## Trailing length of a surface-segregated dopant

**Model and conventions.** A film grows at the rate $G$ in layers of thickness $a$, so one layer takes the time $\tau=a/G$. Dopant atoms sit on the growing surface with areal density $N$. When a layer is completed, a fraction $p$ of the dopant then on the surface is fixed in that layer, with $0<p<1$. The remaining fraction $1-p$ moves up onto the new surface. Between completions the surface dopant desorbs by a first-order process with rate constant $k_d>0$. Four premises close the model:

- $p$ and $k_d$ do not depend on $N$.
- Buried atoms do not move.
- Desorbed atoms do not return.
- The supply of dopant to the surface drops to zero at the moment the source is shut off.

The source is shut off just after the completion of a layer, which gets the number $n=0$. Later layers are numbered $n=1,2,\dots$, and $z=na$ is the distance from layer 0 to layer $n$, counted along the growth direction. The concentration $C_n$ is the areal density buried in layer $n$ divided by $a$. Two abbreviations are used throughout:

$$s=e^{-k_d a/G},\qquad q=(1-p)\,s .$$

### Problem 1. Survival over one layer

Let $N_n$ be the surface density just after layer $n$ is completed. Find $N_n$ and $C_n$ for $n\ge 1$ in terms of $N_0$.

**Solution.** During the growth of layer $n$ the surface density obeys $dN/dt=-k_dN$. It starts at $N_{n-1}$ and has fallen to $sN_{n-1}$ after the time $\tau$. Completion of the layer then divides this amount into two parts:

$$\text{buried: } p\,s\,N_{n-1},\qquad \text{left on the surface: } N_n=(1-p)\,s\,N_{n-1}=q\,N_{n-1}.$$

Repeating the second relation $n$ times gives the surface density, and the first relation then gives the concentration:

$$N_n=N_0\,q^n,\qquad C_n=\frac{p\,s\,N_0}{a}\,q^{\,n-1}.$$

Both sequences are geometric with the same ratio $q$. Since $0<q<1$, both decay to zero.

### Problem 2. The trailing length

Write the decay as $e^{-z/L}$ and find $L$. Show what becomes of the result for small $p$, and find the rate equation that gives the same $L$ when burial is treated as continuous in time.

**Solution.** With $z=na$, the condition $q^n=e^{-na/L}$ requires $a/L=-\ln q$. The logarithm of the product $q=(1-p)s$ is a sum, so

$$\boxed{\frac1L=\frac{\lambda}{a}+\frac{k_d}{G},\qquad \lambda=-\ln(1-p)}$$

Burial and desorption contribute additively to the inverse length. The burial term is fixed per layer, whereas the desorption term is proportional to the time spent per unit thickness.

For small $p$ the logarithm has the series

$$\lambda=p+\frac{p^2}{2}+\frac{p^3}{3}+\dots$$

To first order in $p$ the inverse length is therefore $p/a+k_d/G$. All terms of the series are positive, so $\lambda>p$, and the first-order form gives too large an $L$.

For continuous burial, let the surface lose dopant to the film at the rate $bN$. Without desorption, the fraction $e^{-b\tau}$ survives one layer. This fraction must equal $1-p$, hence $b=\lambda/\tau=\lambda G/a$. The rate equation is then

$$\frac{dN}{dt}=-\left(\frac{\lambda G}{a}+k_d\right)N .$$

Substituting $z=Gt$ gives $dN/dz=-N/L$ with the same $L$ as in the box. The coefficient that belongs in the rate equation is thus $\lambda$, while $p$ is the fraction buried per completed layer.

### Problem 3. Joining the tail to the doped plateau

Before shut-off the source delivers a constant flux $J$ of dopant atoms per area and time to the surface. Find the steady concentration $C_p$ of the doped film, and express the tail through $C_p$. Then find the profile at the leading edge, where the source is switched on over a surface free of dopant just after a layer is completed.

**Solution.** Let $M$ be the surface density just before the completion of a layer. Completion leaves $(1-p)M$, of which $(1-p)sM=qM$ survives to the end of the next layer. The atoms that arrive during this layer add

$$\int_0^\tau J\,e^{-k_d(\tau-t)}\,dt=\frac{J(1-s)}{k_d}.$$

In the steady state the sum of both parts is again $M$:

$$M=qM+\frac{J(1-s)}{k_d}\quad\Rightarrow\quad M=\frac{J(1-s)}{k_d(1-q)},\qquad C_p=\frac{pM}{a}.$$

At shut-off the surface holds $N_0=(1-p)M$. Inserting this into the result of Problem 1 gives

$$C_n=\frac{p\,s\,(1-p)M}{a}\,q^{\,n-1}=C_p\,q^n=C_p\,e^{-z/L}.$$

The tail starts from the plateau value at $z=0$ without a jump.

At the leading edge, number the layers after switch-on by $n=1,2,\dots$, and let $M_n$ be the density just before completion of layer $n$. The balance reads $M_n=qM_{n-1}+J(1-s)/k_d$ with $M_0=0$. Subtracting the steady-state balance leaves $M-M_n=q\,(M-M_{n-1})$, so that

$$M_n=M(1-q^n),\qquad C_n=C_p\left(1-e^{-na/L}\right).$$

The leading edge is therefore smeared over the same length $L$ as the trailing edge.

### Problem 4. The fate of the surface reservoir

Find the areal dose $Q$ contained in the whole tail, and the share $f$ of the reservoir $N_0$ that ends up in the film. How does $f$ change with growth rate?

**Solution.** The dose is a geometric series:

$$Q=\sum_{n=1}^{\infty}a\,C_p\,q^n=a\,C_p\,\frac{q}{1-q}=\frac{a\,C_p}{e^{a/L}-1}.$$

When $a/L$ tends to zero, $Q$ tends to $C_pL$, which is the area under a continuous exponential.

From Problem 3, $N_0=(1-p)M=(1-p)\,aC_p/p$. Dividing $Q$ by $N_0$ gives

$$f=\frac{Q}{N_0}=\frac{p\,s}{1-q}=\frac{p\,s}{1-(1-p)s}.$$

The desorbed share follows separately. In each layer period the fraction $1-s$ of the density present at its start desorbs, and these starting densities are $N_0,\,N_0q,\,N_0q^2,\dots$ Their sum gives the desorbed share $(1-s)/(1-q)$. Adding the two shares gives

$$\frac{ps+1-s}{1-(1-p)s}=1,$$

so every atom is accounted for.

For the dependence on growth rate, differentiate at fixed $p$:

$$\frac{df}{ds}=\frac{p}{\left[1-(1-p)s\right]^2}>0 .$$

Since $s=e^{-k_da/G}$ increases with $G$, faster growth buries a larger share of the reservoir.

### Problem 5. Growth rate as a probe of burial and desorption

Take $p$ and $k_d$ to be independent of $G$. Show how $L$ and the decay time $L/G$ depend on $G$. Then find $p$ and $k_d$ from the decade lengths $D_1$ and $D_2$ of two tails grown at the rates $G_1$ and $G_2$. The decade length is the thickness over which the concentration falls by a factor of ten, $D=L\ln 10$.

**Solution.** Differentiating the boxed result gives

$$\frac{dL}{dG}=\frac{k_dL^2}{G^2}>0,\qquad \lim_{G\to\infty}L=\frac a\lambda .$$

Slower growth shortens the tail in depth, because the dopant has more time to desorb per unit thickness. The decay time behaves in the opposite way:

$$\frac LG=\frac{1}{\lambda G/a+k_d}$$

falls as $G$ rises. Its inverse is a linear function of $G$:

$$\frac GL=\frac{G\ln10}{D}=\frac{\lambda}{a}\,G+k_d .$$

Two tails fix the slope and the intercept of this line:

$$\frac{\lambda}{a}=\ln10\;\frac{G_1/D_1-G_2/D_2}{G_1-G_2},\qquad
k_d=\ln10\;\frac{G_1G_2\,(1/D_2-1/D_1)}{G_1-G_2}.$$

The burial fraction is then $p=1-e^{-\lambda}$. The layer thickness $a$ is needed for $p$, but not for $\lambda/a$ or $k_d$. A trailing length predicted at a third growth rate is thus independent of the value chosen for $a$.

### Problem 6. A growth pause

At shut-off of the dopant source the film precursor is also shut off for a time $t_w$. Desorption continues during the pause with the same $k_d$, and no dopant is buried. Find the number of layers needed afterwards to bring the concentration from $C_p$ down to a target $C_f$, for $k_dt_w<\ln(C_p/C_f)$. What does the pause save in thickness, and what does it cost in time? Where in the tail should the pause be placed to make the dose smallest?

**Solution.** The pause multiplies the surface density by $e^{-k_dt_w}$. By Problem 1 the concentration in every later layer is proportional to this density, so

$$C_n=C_p\,e^{-k_dt_w}\,e^{-na/L}.$$

The condition $C_n\le C_f$ is met from the smallest integer $n_f$ that satisfies

$$n_f\ \ge\ \frac La\left[\ln\frac{C_p}{C_f}-k_dt_w\right].$$

Apart from rounding to whole layers, the pause saves the thickness $Lk_dt_w$ and hence the growth time $Lk_dt_w/G$. The total time changes by

$$t_w-\frac{Lk_d}{G}\,t_w=\frac{\lambda L}{a}\,t_w>0,$$

where the boxed result, multiplied by $L$, was used. The pause therefore trades a thinner transition for a longer process.

If the pause comes after $m$ layers of the tail, the first $m$ layers keep their full concentration and the later ones are reduced. The dose becomes

$$Q_m=Q\left[(1-q^m)+e^{-k_dt_w}q^m\right]=Q\left[1-q^m\left(1-e^{-k_dt_w}\right)\right].$$

The subtracted term is largest for $m=0$. A pause of given length thus leaves the smallest dose when it directly follows shut-off.

### Problem 7. Phosphorus in germanium grown from germane

Consider a model germanium film grown from germane and doped with phosphorus, which follows the premises above. The layer thickness is assumed to be $a=$ 0.14 nm. Two tails are grown at the same temperature, with the growth rate set by the germane supply and with $p$ and $k_d$ taken to be the same in both. The exercise prescribes these readings:

| Tail | Growth rate (nm/s) | Decade length (nm) |
|---|---|---|
| 1 | 0.2 | 12 |
| 2 | 0.05 | 7 |

(a) Find $k_d$ and $p$.

(b) Find the trailing length and the buried share at all growth rates used, including a third rate of 0.1 nm/s.

(c) At the third rate, an undoped layer follows a plateau with 10¹⁹ phosphorus atoms per cm³. How thick must it grow before the concentration is at most 10¹⁷ per cm³, and what dose does the tail contain?

(d) How does a germane pause of 120 s directly after shut-off change the answers to (c)?

**Solution.** (a) The formulas of Problem 5 give $\lambda/a=$ 0.146 nm⁻¹ and

$$k_d=0.00914\ \text{s}^{-1}.$$

With the assumed layer thickness, $\lambda=$ 0.0205 and $p=1-e^{-\lambda}=$ 0.0203. These values belong to the model film and its prescribed readings.

(b) The boxed result gives $L$, and Problem 4 gives the share $f$ of the surface reservoir that is buried after shut-off:

| Growth rate (nm/s) | $L$ (nm) | Buried share $f$ |
|---|---|---|
| 0.05 | 3.04 | 0.439 |
| 0.1 | 4.21 | 0.611 |
| 0.2 | 5.21 | 0.759 |

Both columns rise with growth rate, as derived in Problems 4 and 5. At the third rate, using $p$ in place of $\lambda$ would make $L$ too large by 0.63 percent.

Which process limits the trailing length at a given growth rate? The plot shows $L$ against $G$ with $p$ and $k_d$ fixed at the values from (a) and $a=$ 0.14 nm, together with the lengths that desorption alone and burial alone would give. These two lengths are equal at $G=$ 0.0625 nm/s, where $L$ is half of either; desorption is the stronger limit at slower growth and burial at faster growth.

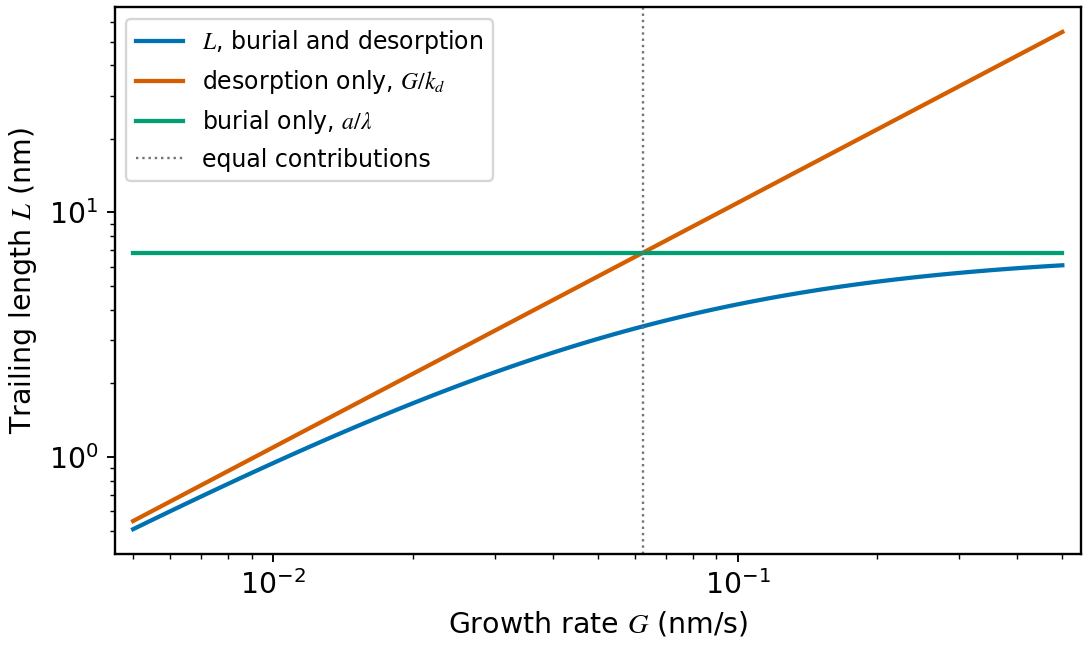

(c) Without a pause, Problem 6 with $t_w=0$ requires

$$n_f\ge\frac{L}{a}\ln\frac{C_p}{C_f}=138.5,$$

so 139 layers are needed. They have a thickness of 19.5 nm and take 195 s to grow. At shut-off the surface holds $N_0=(1-p)aC_p/p=$ 6.77 × 10¹² cm⁻². The whole tail contains

$$Q=\frac{aC_p}{e^{a/L}-1}=4.14 × 10¹²\ \text{cm}^{-2},$$

which is the share $f$ of $N_0$ listed in the table for this growth rate.

(d) The pause reduces the surface density by the factor $e^{-k_dt_w}=$ 0.334. The target is then reached after 106 layers, or 14.8 nm. The tail dose falls by the same factor to 1.38 × 10¹² cm⁻². The time from shut-off to the target, pause included, is 268 s, compared with 195 s without the pause. The thinner transition is paid for with process time, as the balance in Problem 6 requires.